# Wafer temperature rise at fixed dose with linear cooling

## 1. Setting and result

The wafer is a flat plate of thickness $d$ and face area $A$. Depth $z$ runs from the irradiated front face, $z=0$, to the back face, $z=d$. Both derivations start from five premises.

1. The density $\rho$ and the specific heat at constant pressure $c$ are constant. There is no change of phase.
2. The ion flux $F$ (ions per area and time) is uniform over the face and constant from $t=0$. The fluence, or dose, is $N=Ft$. Singly charged ions carry the beam current $I=q_eFA$, with $q_e$ the elementary charge.
3. Every ion stops in the wafer, and its whole energy $E$ turns into heat at once. No other source of heat acts.
4. The back face, at temperature $T$, loses the power $h(T-T_0)$ per area to a holder at fixed temperature $T_0$. The coefficient $h$ is constant and uniform. The front face and the rim are insulated.
5. At $t=0$ the whole wafer is at $T_0$.

By premises 2, 4 and 5 nothing varies along the face, so all energies and powers are taken per unit face area. Notation:

$$\theta=T-T_0,\qquad P=FE,\qquad C=\rho c d,\qquad \tau=\frac{C}{h}.$$

Here $\theta$ is the temperature rise, $P$ the beam power per area, $C$ the heat capacity per area and $\tau$ the cooling time.

**Result.** A thin wafer, meaning one with a single temperature through its thickness, has the rise

$$\theta_L(t)=\frac{FE}{h}\left[1-\exp\left(-\frac{ht}{\rho c d}\right)\right].\tag{1}$$

Without cooling the rise is the adiabatic value

$$\theta_{\rm ad}=\frac{NE}{\rho c d}.\tag{2}$$

At a given ion energy, (2) depends on the fluence but not on the beam current.

Route A takes the single temperature as a premise and balances the energy of the whole wafer. Route B solves for the temperature at every depth and obtains (1) as a limit, with a bound on the difference.

## 2. Route A: energy balance of the whole wafer

**A1. Stored heat.** Let $\bar\theta$ be the rise averaged over depth. By premise 1 the enthalpy per area, counted from the initial state, is

$$H=\int_0^d\rho c\,\theta\,dz=C\bar\theta .$$

**A2. First law.** At constant pressure the change of enthalpy equals the net heat received. In a time $dt$, $F\,dt$ ions arrive per area and deliver $FE\,dt$. The holder takes $h\theta_b\,dt$, where $\theta_b$ is the rise at the back face. Hence

$$C\frac{d\bar\theta}{dt}=P-h\theta_b.\tag{3}$$

**A3. Closure.** Equation (3) has two unknowns. Impose the thin-wafer premise $\theta_b=\bar\theta=\theta$:

$$C\frac{d\theta}{dt}=P-h\theta,\qquad\theta(0)=0.\tag{4}$$

**A4. Integration.** For $h>0$, (4) has the constant solution $\theta=P/h$. By the uniqueness theorem for ordinary differential equations, the solution that starts at zero cannot cross it. So $P-h\theta$ stays positive, and the variables separate:

$$\frac{t}{C}=\int_0^{\theta}\frac{d\theta'}{P-h\theta'}=-\frac1h\ln\left(1-\frac{h\theta}{P}\right).$$

Multiply by $-h$ and exponentiate:

$$1-\frac{h\theta}{P}=e^{-ht/C},\qquad\text{so}\qquad\theta=\frac{P}{h}\left(1-e^{-t/\tau}\right).$$

With $P=FE$ and $\tau=\rho cd/h$ this is (1). The initial slope is $P/C$, which contains no $h$. The steady rise is $P/h$, which contains no $C$.

**A5. Energy account.** The heat passed to the holder up to time $t$ is

$$\int_0^t h\theta\,dt'=Pt-P\tau\left(1-e^{-t/\tau}\right)=NE-C\theta .$$

The delivered energy $NE$ thus splits into the stored part $C\theta$ and the removed part.

**A6. No cooling.** Put $h=0$ in (3). The back-face temperature drops out, so no closure is needed:

$$C\bar\theta=E\int_0^tF\,dt'=NE .$$

This is (2). The flux enters through its time integral, so the mean rise is the same for any history $F(t)$ that gives the same fluence. Equation (1) has the same limit: as $h\to0$ at fixed $t$, $(1-e^{-ht/C})/h\to t/C$, and $\theta_L\to Pt/C=NE/C$.

## 3. Route B: heat conduction and normal modes

**B1. Boundary-value problem.** Let heat flow by Fourier's law with a constant conductivity $k$. Let the ions release their energy with a fixed depth profile $g(z)\ge0$, normalised by $\int_0^d g\,dz=1$. Then

$$\rho c\,\frac{\partial\theta}{\partial t}=k\frac{\partial^2\theta}{\partial z^2}+P\,g(z),\tag{5}$$

$$\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0,\qquad-k\left.\frac{\partial\theta}{\partial z}\right|_{z=d}=h\,\theta(d,t),\qquad\theta(z,0)=0 .$$

Define the diffusion time and the Biot number:

$$t_d=\frac{\rho cd^2}{k},\qquad\mathrm{Bi}=\frac{hd}{k}=\frac{t_d}{\tau}.$$

Steps B2 to B6 take $h>0$.

**B2. Modes.** Seek source-free solutions $\phi(z)e^{-\lambda t}$. They obey $k\phi''=-\rho c\lambda\phi$. Multiply by $\phi$, integrate by parts and use the boundary conditions:

$$\rho c\lambda\int_0^d\phi^2dz=k\int_0^d\phi'^2dz+h\,\phi(d)^2 .$$

The right side is positive, so $\lambda>0$. The front condition then selects cosines, and the back condition fixes their wave numbers:

$$\phi_n=\cos\frac{\mu_nz}{d},\qquad\mu_n\tan\mu_n=\mathrm{Bi},\qquad\lambda_n=\frac{\mu_n^2}{t_d}=\frac{\mu_n^2}{\mathrm{Bi}\,\tau}.\tag{6}$$

The function $\mu\tan\mu$ rises from zero to infinity on each interval $n\pi<\mu<n\pi+\pi/2$ and is negative between these intervals. So there is one root $\mu_n$ in each, for $n=0,1,2,\dots$

Different modes are orthogonal, because both obey the same boundary conditions:

$$\frac{\mu_m^2-\mu_n^2}{d^2}\int_0^d\phi_m\phi_n\,dz=\Big[\phi_m\phi_n'-\phi_n\phi_m'\Big]_0^d=0 .$$

Their norms are

$$\int_0^d\phi_n^2\,dz=\frac d2\,w_n,\qquad w_n=1+\frac{\sin2\mu_n}{2\mu_n}.$$

On the root intervals $0<\sin2\mu_n<2\mu_n$, so $1<w_n<2$. By the Sturm–Liouville theorem the modes form a complete set.

**B3. Response to one pulse.** A unit of energy per area, released at $t=0$, produces the rise $g(z)/(\rho c)$. Expand this profile in modes, and let each mode decay at its own rate:

$$G(z,t)=\frac2C\sum_{n=0}^\infty\frac{g_n}{w_n}\,\phi_n(z)\,e^{-\lambda_nt},\qquad g_n=\int_0^dg\,\phi_n\,dz.\tag{7}$$

Since $g$ is non-negative and normalised, and $|\phi_n|\le1$, every $|g_n|\le1$.

**B4. Superposition.** The beam is a succession of pulses of energy $P\,dt'$ per area. Problem (5) is linear with constant coefficients, so Duhamel's principle gives $\theta=P\int_0^tG(z,t-t')\,dt'$. Each exponential integrates to $(1-e^{-\lambda_nt})/\lambda_n$. With $\lambda_n$ from (6) and $\tau/C=1/h$,

$$\theta(z,t)=\frac Ph\sum_{n=0}^\infty A_n\,g_n\,\phi_n(z)\left(1-e^{-\lambda_nt}\right),\qquad A_n=\frac{2\,\mathrm{Bi}}{w_n\mu_n^2}.\tag{8}$$

The $A_n$ are positive and are fixed by $\mathrm{Bi}$, whatever the profile $g$.

**B5. Sum rule.** Take the special case of heat released at the front face, for which all $g_n=1$. In the steady state the flux $P$ crosses every plane. The back face then sits at $P/h$, and the gradient is $-P/k$:

$$\theta(z,\infty)=\frac Ph\left[1+\mathrm{Bi}\left(1-\frac zd\right)\right].\tag{9}$$

Compare with (8) at $z=0$ and $t\to\infty$:

$$\sum_{n=0}^\infty A_n=1+\mathrm{Bi}.\tag{10}$$

**B6. Thin-wafer limit.** Return to a general $g$. Take $\mathrm{Bi}\le1$ and write $s=t/\tau$. Three estimates are needed.

*Higher modes.* For $n\ge1$, $\mu_n>n\pi$ and $w_n>1$. Their total contribution $R$ to the sum in (8) therefore obeys

$$|R|\le\sum_{n=1}^\infty A_n<\frac{2\,\mathrm{Bi}}{\pi^2}\sum_{n=1}^\infty\frac1{n^2}=\frac{\mathrm{Bi}}3 .$$

*Rate of the lowest mode.* Put $r=\lambda_0\tau=\mu_0^2/\mathrm{Bi}=\mu_0\cot\mu_0$. From $\sin\mu_0\le\mu_0\le\tan\mu_0$ follows $\cos\mu_0\le r\le1$. In particular $\mu_0^2\le\mathrm{Bi}$, and with $\cos\mu_0\ge1-\mu_0^2/2$,

$$1-\frac{\mathrm{Bi}}2\le r\le1,\qquad\frac{1-r}{r}\le\mathrm{Bi}.$$

Use $1-e^{-y}\le y$ with $y=(1-r)s$, and note that $se^{-rs}$ has the maximum $1/(er)$:

$$0\le e^{-rs}-e^{-s}\le(1-r)\,s\,e^{-rs}\le\frac{1-r}{e\,r}\le\frac{\mathrm{Bi}}e .$$

*Amplitude of the lowest mode.* Put $a=A_0g_0\phi_0(z)$. Since $w_0<2$ and $r\le1$, $A_0=2/(w_0r)\ge1$. By (10), $A_0\le1+\mathrm{Bi}$. Both $\phi_0(z)$ and its weighted mean $g_0$ lie between $\cos\mu_0$ and 1, and $\cos^2\mu_0\ge1-\mu_0^2\ge1-\mathrm{Bi}$. Hence

$$|a-1|\le\mathrm{Bi}.$$

Now subtract (1) from (8):

$$\frac hP\,(\theta-\theta_L)=(a-1)\left(1-e^{-rs}\right)-\left(e^{-rs}-e^{-s}\right)+R .$$

The three terms are bounded by $\mathrm{Bi}$, $\mathrm{Bi}/e$ and $\mathrm{Bi}/3$. Since $1+1/e+1/3<2$,

$$|\theta(z,t)-\theta_L(t)|<2\,\mathrm{Bi}\,\frac Ph=\frac{2Pd}{k}.\tag{11}$$

This holds at every depth, at every time and for every profile $g$. Let $\mathrm{Bi}\to0$ at fixed $P$, $h$ and $C$, that is, $k\to\infty$. The right side vanishes, and the whole temperature field tends to (1).

**B7. No cooling.** For $h=0$ the roots are $\mu_n=n\pi$. The lowest mode is the constant, with $\lambda_0=0$, $w_0=2$ and $g_0=1$. The others have $w_n=1$. Integrate (7) over time as before, using $t_d/C=d/k$:

$$\theta(z,t)=\frac{Pt}{C}+\frac{2Pd}{\pi^2k}\sum_{n=1}^\infty\frac{g_n}{n^2}\cos\frac{n\pi z}{d}\left(1-e^{-n^2\pi^2t/t_d}\right).\tag{12}$$

Each cosine averages to zero over the thickness. The mean rise is therefore $Pt/C=NE/C$, which is (2). The local rise differs from it by

$$|\theta-\theta_{\rm ad}|\le\frac{Pd}{3k}=\theta_{\rm ad}\,\frac{t_d}{3t}.\tag{13}$$

## 4. What each route assumes

Both routes use premises 1 to 5. They differ in how they treat the interior of the wafer.

| | Route A | Route B |
|---|---|---|
| Starting point | first law for the whole wafer | local heat equation (5) |
| Transport inside the wafer | no law specified | Fourier's law, constant $k$ |
| Depth profile of the heat | does not enter | any fixed, normalised $g\ge0$ |
| Single temperature | premise, step A3 | derived for $k\to\infty$ |
| Mathematical tool | separation of variables | mode expansion and superposition |
| Error of (1) | not obtained | bounded by (11) for $\mathrm{Bi}\le1$ |
| Meaning of (2) | mean rise | mean rise, with the local bound (13) |

**Route A.** Its own premise is the closure $\theta_b=\bar\theta$. The route contains no conductivity, so it cannot say how thin the wafer must be. Two of its results follow from (3) without the closure: the mean rise $NE/C$ for $h=0$, and the steady back-face rise $P/h$ for $h>0$. The closure supplies the single exponential of the transient.

The route uses no superposition, and two of the shared premises can be relaxed within it:

- If both faces lose heat linearly to surroundings at $T_0$, the two losses add in (4). Equation (1) holds with $h$ equal to the sum of the two coefficients.
- If $C$ depends on temperature, an uncooled wafer at a single temperature obeys $\int_{T_0}^{T}C(T')\,dT'=NE$. The final temperature is still independent of the current.

**Route B.** Its own premises are Fourier's law and a fixed source profile. Superposition needs $\rho c$, $k$ and $h$ to be independent of temperature. The ion range need not be known, provided the ions stop inside the wafer.

In return the route gives "thin" a quantitative meaning. From $e^s\ge1+s$ follows $1/(1-e^{-s})\le1+1/s$. Divide (11) by (1) and use $\mathrm{Bi}\,\tau=t_d$:

$$\frac{|\theta-\theta_L|}{\theta_L}<2\left(\mathrm{Bi}+\frac{t_d}{t}\right).\tag{14}$$

Two conditions together are thus sufficient for (1) to hold at every depth:

- $\mathrm{Bi}\ll1$: the thermal resistance $d/k$ of the wafer is small against the resistance $1/h$ of the contact.
- $t\gg t_d$: the implant lasts long against the diffusion time.

The independence of current in (2) is a statement about the mean temperature. For heat released at the front face and $t\gg t_d$, (12) puts that face $Pd/(3k)$ above the mean. This excess is proportional to the current.

## 5. Consequences at fixed dose

Fix $N$ and $E$. The implant ends at $t=N/F$. Define its length in cooling times,

$$x=\frac{t}{\tau}=\frac{Nh}{F\rho cd}.$$

Then $FE/h=\theta_{\rm ad}/x$, and (1) gives the final rise

$$\theta_{\rm end}=\theta_{\rm ad}\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xu}\,du.\tag{15}$$

By step A5, $f$ is the fraction of the delivered energy still in the wafer at the end. The integral form shows that $f$ falls steadily from 1 as $x$ grows. So with cooling, a higher current gives a higher final temperature at the same dose. Since $f<1$ and $f<1/x$, the final rise lies below both $\theta_{\rm ad}$ and $FE/h$.

Because $x\propto1/I$, the sensitivity to the current is

$$\left(\frac{\partial\ln\theta_{\rm end}}{\partial\ln I}\right)_{N}=1-\frac{x}{e^x-1}.$$

- **Fast implant, $x\ll1$.** The sensitivity tends to 0 and $\theta_{\rm end}\to\theta_{\rm ad}$. The dose sets the temperature.
- **Slow implant, $x\gg1$.** The sensitivity tends to 1 and $\theta_{\rm end}$ approaches $FE/h$. The current sets the temperature.

The two asymptotes cross at $x=1$, that is, at the current

$$I_c=\frac{q_eNA}{\tau}.$$

By (14), a wafer is both nearly adiabatic and nearly uniform when $t_d\ll t\ll\tau$. Such a range of times exists when $\mathrm{Bi}=t_d/\tau\ll1$.

## 6. Example: protons into a silicon wafer

**Given.** H$^+$ ions of energy 40 keV, a fluence of 5 × 10¹⁶ cm$^{-2}$, and $h$ = 100 W/(m$^2$ K). The wafer has a diameter of 300 mm and a thickness of 0.775 mm. The whole current is spread evenly over its face.

**Parameters.** For the conductivity of silicon take the compiled value $k$ = 130 W/(m K) (Ioffe Institute). The density 2300 kg/m$^3$ and the specific heat 700 J/(kg K) are assumed round parameters. The results belong to this model wafer, which keeps constant properties, linear cooling and a single phase at every temperature.

**Scales.**

- Heat capacity per area: $C$ = 1250 J/(m$^2$ K).
- Delivered energy per area: $NE$ = 320 J/cm$^2$.
- Adiabatic rise: $\theta_{\rm ad}$ = 2570 K.
- Cooling time: $\tau$ = 12.5 s.
- Diffusion time: $t_d$ = 7.44 ms.
- Biot number: $\mathrm{Bi}$ = 5.96 × 10⁻⁴.
- Crossover current: $I_c$ = 454 mA.

**Same dose at five currents.** The final rise comes from (15). The last column is the bound (14) on its relative error at any depth.

| $I$ (mA) | $t$ (s) | $x$ | $FE/h$ (K) | $\theta_{\rm end}$ (K) | bound (%) |
|---|---|---|---|---|---|
| 3 | 1890 | 151 | 17.0 | 17.0 | 0.12 |
| 10 | 566 | 45.4 | 56.6 | 56.6 | 0.12 |
| 30 | 189 | 15.1 | 170 | 170 | 0.13 |
| 100 | 56.6 | 4.54 | 566 | 560 | 0.15 |
| 300 | 18.9 | 1.51 | 1700 | 1320 | 0.20 |

At the three lowest currents the wafer reaches its steady state, and the rise is proportional to the current. At 10 mA it retains 2.20 % of the delivered energy. At 300 mA it retains 51.5 %, and the rise falls short of $FE/h$. Without cooling, all five currents would give 2570 K.

The final rise follows $FE/h$ at low currents and levels off at $\theta_{\rm ad}$ at high currents; at $I_c$ = 454 mA, where these asymptotes cross, it reaches 63 % of their common value. The curve is (15) for the model wafer on logarithmic axes, with $N$ = 5 × 10¹⁶ cm$^{-2}$, $E$ = 40 keV and $h$ = 100 W/(m$^2$ K) held fixed. The points mark the five currents of the table.

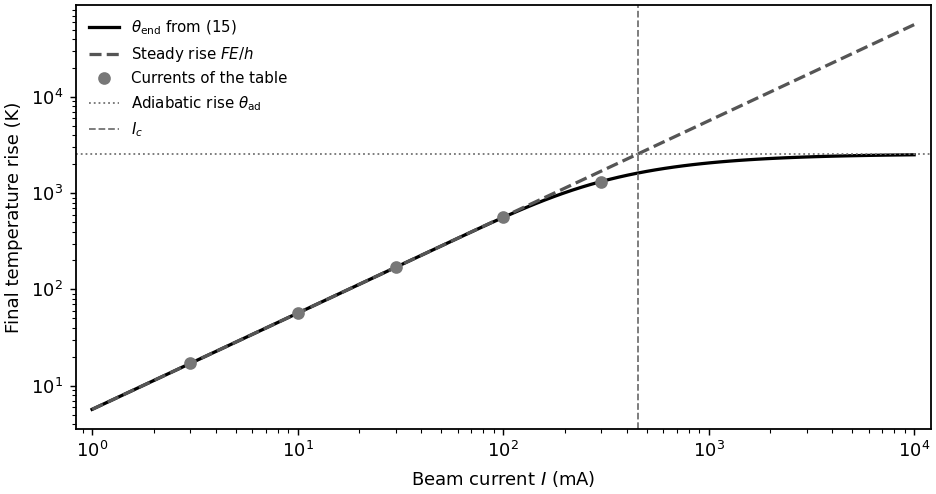

**The two routes compared.** Take 100 mA, with the heat released at the front face. Equations (8) and (9) give

$$\theta(z,t)=\frac Ph\left[1+\mathrm{Bi}\left(1-\frac zd\right)-A_0\,\phi_0(z)\,e^{-\lambda_0t}\right].$$

The terms omitted from the bracket sum to less than $(\mathrm{Bi}/3)\,e^{-\pi^2t/t_d}$ in magnitude, and $t/t_d$ = 7610 at the end of the implant. Route B then gives a rise of 560.16 K at the front and 559.83 K at the back. Route A gives 559.83 K. Both differences lie within the bound (11), here 0.67 K.

**Current for a permitted rise.** Since $\theta_L<FE/h$, the rise stays below a chosen $\theta_{\max}$ at any dose if

$$I\le\frac{q_eAh\,\theta_{\max}}{E}.$$

For $\theta_{\max}$ = 100 K this limit is 17.7 mA, and the stated dose then takes 320 s. Neither number depends on the assumed $\rho$ and $c$.